# Appendix: Lateral interactions and the Langmuir isotherm

The Langmuir isotherm rests on the premise that a molecule on one site does not feel the molecules on neighbouring sites. This appendix locates that premise in the statistical derivation, replaces it by a nearest-neighbour interaction, derives the first correction to the coverage, and evaluates it for a model gate-oxide surface in contact with hydrogen gas at 77 K.

## 1. The isotherm for independent sites

A surface has $M$ equivalent sites, each empty ($n_i=0$) or holding one molecule ($n_i=1$). It exchanges molecules with an ideal gas of pressure $P$ and temperature $T$, whose translation is classical. Energies are counted from the lowest internal level of a gas molecule at rest. The binding energy $\varepsilon>0$ is the distance from this level down to the lowest level of an adsorbed molecule, so zero-point energies are included in it. The partition functions $q_{\rm gas}$ (internal motion in the gas) and $q_{\rm ads}$ (all motion on the site) are each measured from their own lowest level.

For $N$ gas molecules of mass $m$ in a volume $V$, the partition function is $(Vq_{\rm gas}/\Lambda^3)^N/N!$ with $\Lambda=h/\sqrt{2\pi mkT}$. Stirling's formula and $N/V=P/kT$ give the absolute activity

$$\lambda=e^{\mu/kT}=\frac{P\Lambda^3}{kT\,q_{\rm gas}} .$$

An occupied site carries the weight

$$x=\lambda\,q_{\rm ads}\,e^{\varepsilon/kT}=bP,\qquad b=\frac{\Lambda^3}{kT}\,\frac{q_{\rm ads}}{q_{\rm gas}}\,e^{\varepsilon/kT}.$$

The grand partition function is a sum over all occupations. If the energy of an occupation is a sum of one-site terms, the weight is a product over sites and the sum factorises:

$$\Xi_0=\sum_{\{n\}}\prod_i x^{n_i}=(1+x)^M .$$

**This factorisation is the step at which independence enters.** The mean number of molecules is $\lambda\,\partial\ln\Xi/\partial\lambda$, and $x$ is proportional to $\lambda$, so the coverage is

$$\theta_0=\frac{x}{M}\frac{\partial\ln\Xi_0}{\partial x}=\frac{bP}{1+bP}.$$

The spreading pressure $\pi$ is the derivative of $kT\ln\Xi$ with respect to area at fixed $T$ and $\mu$. With a fixed area $a_s$ per site, the area is $Ma_s$, and $\pi_0a_s=kT\ln(1+bP)$.

## 2. Dropping independence

Let every site have $z$ distinct nearest neighbours, with periodic boundaries, so that there are $zM/2$ neighbour pairs. Each pair of occupied neighbours adds an energy $w$, positive for repulsion and independent of temperature. The interaction is taken to be pairwise additive and to leave $q_{\rm ads}$ unchanged. The grand partition function becomes

$$\Xi=\sum_{\{n\}}\prod_i x^{n_i}\prod_{\langle ij\rangle}e^{-wn_in_j/kT}.$$

The product $n_in_j$ is either 0 or 1, which turns each pair factor into

$$e^{-wn_in_j/kT}=1+f\,n_in_j,\qquad f=e^{-w/kT}-1 .$$

The quantity $f$ vanishes with $w$ and is negative for repulsion. Dividing by $\Xi_0$ converts the sum into an average over independent sites, each occupied with probability $\theta_0$:

$$\frac{\Xi}{\Xi_0}=\Big\langle\prod_{\langle ij\rangle}(1+f\,n_in_j)\Big\rangle_0 .$$

## 3. The first correction

To first order in $f$, each pair contributes $f\langle n_in_j\rangle_0=f\theta_0^2$. Taking the logarithm and counting $zM/2$ pairs gives

$$\frac{\ln\Xi}{M}=\ln(1+x)+\frac{z}{2}f\,\theta_0^2+O(f^2).$$

The coverage follows from the operation $x\,\partial/\partial x$ at fixed $f$. Since $x\,d\theta_0/dx=\theta_0(1-\theta_0)$,

$$\boxed{\;\theta=\theta_0+z f\,\theta_0^2(1-\theta_0)+O(f^2),\qquad \theta_0=\frac{bP}{1+bP}\;}$$

The three factors have a direct reading. One factor $\theta_0$ counts occupied neighbours. The factor $\theta_0(1-\theta_0)$ is the response of a site's occupation to a change in the logarithm of its weight. The number of neighbours multiplies the result by $z$.

The correction vanishes at both ends of the isotherm. Its magnitude is largest where $d[\theta_0^2(1-\theta_0)]/d\theta_0=0$, which is at $\theta_0=2/3$, or $bP=2$. The shift there is $4zf/27$. Relative to $\theta_0$, the shift is $zf\theta_0(1-\theta_0)$, which is largest in magnitude at $\theta_0=1/2$, where it equals $zf/4$.

The spreading pressure takes the corresponding form

$$\pi a_s=kT\left[\ln(1+bP)+\frac{z}{2}f\,\theta_0^2\right]+O(f^2).$$

## 4. The same correction at fixed coverage

Solving the boxed result for the pressure gives the load needed to reach a chosen coverage. To first order, $\theta_0=\theta-zf\theta^2(1-\theta)$. Because $x=\theta_0/(1-\theta_0)$ has the derivative $1/(1-\theta_0)^2$,

$$bP=\frac{\theta}{1-\theta}\,\bigl(1-zf\theta\bigr)+O(f^2).$$

Repulsion raises the required pressure by the factor $1-zf\theta$.

This form also yields the shift of the isosteric heat, defined here as $Q=kT^2(\partial\ln P/\partial T)_\theta$ and positive for heat released on adsorption. To first order in $f$, the interaction adds $-zf\theta$ to $\ln P$. Differentiation gives

$$\Delta Q=-z\theta\,w\,e^{-w/kT},$$

which to first order in $w$ is $-z\theta w$. This is minus the repulsion energy between a molecule and $z\theta$ occupied neighbours.

## 5. The second order and two closed results

The next term is the second-order part of what the first correction omits. The coefficient of $f^2$ in $\ln\Xi$ is the sum of $\langle n_in_jn_kn_l\rangle_0$ over unordered choices of two different pairs, minus half the square of the first-order coefficient. Choices without a common site cancel against the square. There are $Mz(z-1)/2$ choices with a common site, and each leaves $\theta_0^3-\theta_0^4$. The terms of the square in which a pair meets itself leave $-\theta_0^4/2$ for each of the $zM/2$ pairs. The sum per site is

$$\frac{z(z-1)}{2}\,\theta_0^3(1-\theta_0)-\frac{z}{4}\,\theta_0^4 .$$

Applying $x\,\partial/\partial x$ gives the second-order shift of the coverage,

$$\Delta_2=f^2z\,\theta_0^3(1-\theta_0)\left[\frac{(z-1)(3-4\theta_0)}{2}-\theta_0\right].$$

Two points of the isotherm can be found without an expansion. Describe the surface by its holes, $h_i=1-n_i$. Summed over neighbour pairs,

$$\sum_{\langle ij\rangle}n_in_j=\frac{zM}{2}-z\sum_ih_i+\sum_{\langle ij\rangle}h_ih_j .$$

Apart from a constant factor in $\Xi$, the holes therefore form the same lattice gas with the same $w$, but with the site weight

$$x'=\frac{e^{zw/kT}}{x}.$$

**Half coverage.** If $x'=x$, holes and molecules have equal mean numbers, so $\theta=1/2$. This happens at

$$bP_{1/2}=e^{zw/2kT}.$$

**Approach to saturation.** For a finite surface at $x'\to0$, the fraction of holes tends to $x'$. Hence

$$1-\theta\to\frac{e^{zw/kT}}{bP}.$$

Independent sites give $1/(bP)$ in this limit, and the first correction gives $(1-zf)/(bP)$.

These results can be compared with the mean-field isotherm

$$bP=\frac{\theta}{1-\theta}\,e^{zw\theta/kT},$$

in which each molecule feels the average repulsion $zw\theta$. Its expansion to first order in $w$ agrees with Section 4, because $f=-w/kT$ to that order. It also reproduces both closed results, at $\theta=1/2$ and for $\theta\to1$.

## 6. Size for hydrogen on a model oxide surface

The model system is a flat gate-oxide film whose exposed cation sites form a square lattice, so $z=4$. The gas is molecular hydrogen with $m=$ 2.016 amu at 77 K, where $kT=$ 6.64 meV. The following parameters are assumed:

- a binding energy $\varepsilon=$ 100 meV;
- harmonic motion of the molecule's centre on its site, with two quanta of 10 meV along the surface and one of 20 meV normal to it;
- internal levels, measured from the lowest one, that are the same on the site as in the gas, so that their partition functions cancel;
- a neighbour repulsion $w=$ 1 meV;
- a site spacing of 0.4 nm, which sets $a_s=$ 0.160 nm².

The ratio $q_{\rm ads}/q_{\rm gas}$ is then the product of three oscillator sums $1/(1-e^{-\hbar\omega/kT})$, with the value 1.74. The thermal wavelength is 0.140 nm. Independent sites reach half coverage at $P=1/b=$ 63.5 Pa.

The assumed repulsion gives $f=$ −0.140 and $zf=$ −0.560. At a given $bP$, the first correction to the coverage depends on $zf$ alone. The binding energy and the partition functions set the pressure at which a given correction occurs.

The last column of the table is an independent check. It comes from the complete sum over all $2^{16}$ occupations of a periodic block of 4 by 4 sites, with the same $w$ and $T$.

| $\theta_0$ | $P$ in Pa | First correction | First plus second | Complete sum for the block |
|---|---|---|---|---|
| 1/4 | 21.2 | −0.0262 | −0.0237 | −0.0239 |
| 1/2 | 63.5 | −0.0700 | −0.0651 | −0.0648 |
| 2/3 | 127 | −0.0829 | −0.0842 | −0.0827 |

At all three pressures, the first correction lies within one eighth of the shift found from the complete sum. At the pressure where independent sites would be half full, the block has a coverage of 0.435.

The first correction, the first plus second, and the complete sum for the block are compared in the figure as shifts $\theta-\theta_0$ against $\theta_0$, with $z=4$, $w=$ 1 meV and $T=$ 77 K held fixed. Both curves vanish at the two ends of the isotherm. The second order brings the shift closer to the block at $\theta_0=1/4$ and $1/2$, whereas at $2/3$ the first correction alone lies closer.

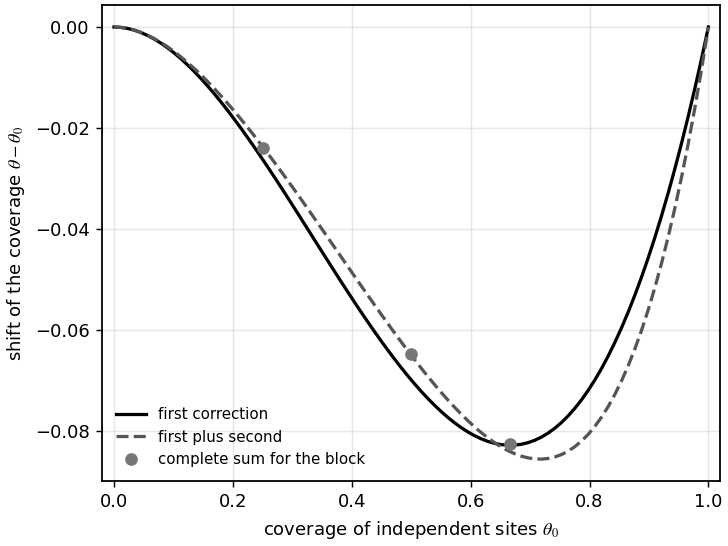

The spreading pressure at $bP=1$ changes as well. Independent sites give 4.61 mN/m, the first correction lowers this to 4.14 mN/m, and the block gives 4.18 mN/m.

At fixed coverage the interaction appears as a change of pressure. To reach $\theta=1/2$, the first correction multiplies the independent-site pressure by 1.28, while the closed result multiplies it by 1.35. The half-coverage pressure of the model is therefore 85.8 Pa. The isosteric heat at half coverage is lowered by $zw/2=$ 2.00 meV, as differentiation of the closed result for $P_{1/2}$ shows.

The number of empty sites near saturation responds more strongly. The first correction raises it by a factor of 1.56, and the closed result by a factor of 1.83. The first correction thus falls short of the full increase in this limit, although the absolute shift of the coverage tends to zero.

The relative shift $zf/4$ also turns a tolerance into a bound on the repulsion. If the first correction is to stay below a fraction $\delta$ of $\theta_0$ at every pressure, then $|f|<4\delta/z$, which for repulsion and $4\delta<z$ means

$$w<-kT\ln\!\left(1-\frac{4\delta}{z}\right).$$

For $\delta=$ 1 % on the square lattice at 77 K, the bound is 0.0667 meV. The assumed repulsion exceeds it, and the largest relative shift in the model is 14.0 % by the first correction.